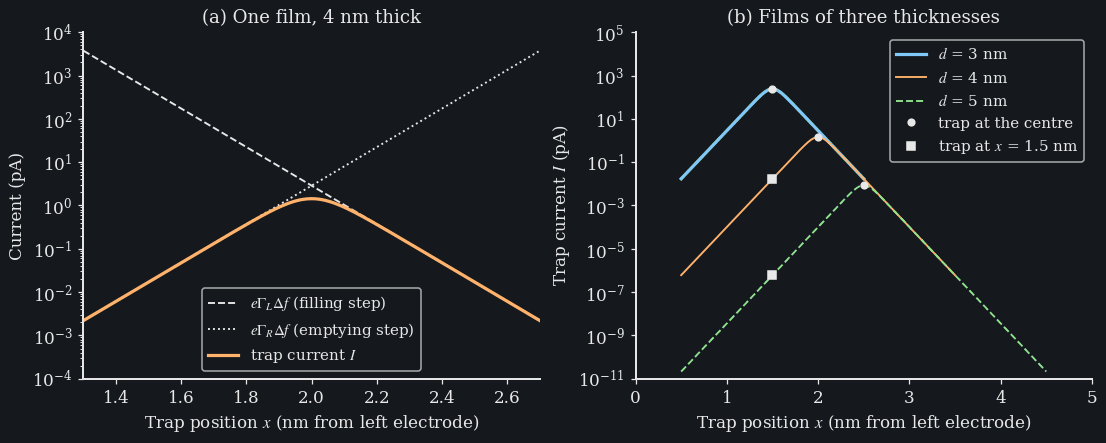

A trap inside a tunnel barrier divides one long tunnelling event into two shorter ones. The curves are calculated for a single trap, holding at most one electron in one spin state, in a flat barrier between identical electrodes. The trap level lies 2.5 eV below the barrier top, and the bias is held fixed. What length governs the current?

**One step.** Begin with the dashed line in panel (a). It gives the current that would flow if filling from the left electrode were the only delay. Here $\Gamma_L$ is the filling rate, $\Gamma_R$ the emptying rate and $\Delta f$ the difference between the electrode occupations at the trap level. Across the 1.4 nm drawn, the line falls by about 6.2 decades, or 4.4 decades per nanometre. Since a tunnelling rate decays as $e^{-2\kappa s}$ over a distance $s$, this slope gives

$$2\kappa\approx 4.4\ln 10\approx 10\ \text{nm}^{-1}.$$

The dotted line is its mirror image, because emptying has to cover the remaining distance to the right electrode.

**Two steps in series.** The trap must be filled before it can be emptied, so the mean waiting times add:

$$\frac1I=\frac{1}{e\Gamma_L\Delta f}+\frac{1}{e\Gamma_R\Delta f}.$$

The orange curve therefore follows whichever line is lower. Only around the crossing do both delays matter. There they are equal, and the vertical gap between the crossing and the orange maximum is the factor of two that this equality requires. Away from this rounded top, the current is set by the longer of the two tunnelling distances.

**A thicker film.** Panel (b) adds the film thickness $d$. Follow the vertical line $x=2.3$ nm. The 3 nm and 4 nm films give practically the same current there, although the path out of the trap has grown by a whole nanometre. Filling is the slow step in both, so the added insulator lengthens only the fast one. The 5 nm curve has left the common flank at this position: its trap now lies to the left of the centre, and emptying has become the slow step. A trap at fixed $x$ thus begins to feel the thickness near $d=2x$, here 4.6 nm.

Beyond that changeover, every added nanometre enters the limiting distance in full. The two squares show this regime. The drop from one to the other is the full 4.4 decades expected from the slope in panel (a). Direct tunnelling through the film, with transmission $T\propto e^{-2\kappa d}$, has the same exponential dependence on thickness.

**A trap that stays central.** Now follow the circles. They descend parallel to the common right-hand flank, so their slope against $x$ is again that of a single tunnelling step. But one nanometre of extra film moves the centre by only half a nanometre along the axis. Compare the drop between neighbouring circles with the drop between the squares: on the logarithmic scale it is half as large. Hence

$$I_{\text{centre}}\propto e^{-\kappa d}\propto\sqrt T.$$

The square root is a statement about geometry: both steps lengthen, each by half of the added thickness.

The three cases are one rule. If $\ell$ is the longer of the distances $x$ and $d-x$, then away from the rounded top

$$-\frac{d\ln I}{dd}\approx 2\kappa\,\frac{d\ell}{dd}.$$

The derivative $d\ell/dd$ is 0 on the shared flank and 1 for the squares. For the circles it is ½, and the rule holds there too, because the factor of two at the maximum is the same in every film. The thickness dependence of trap current therefore contains information about where the trap sits as the film grows, as well as about the barrier.

For many independent traps spread evenly through the film, the currents add on a linear scale, where the narrow peak outweighs the long flanks. Its width does not change with $d$, so the total follows the circles and keeps the exponent $\kappa d$. The absolute picoamperes are less secure than these exponents: three-dimensional spreading of the trap state and lattice relaxation, both left out here, can lower the current by orders of magnitude.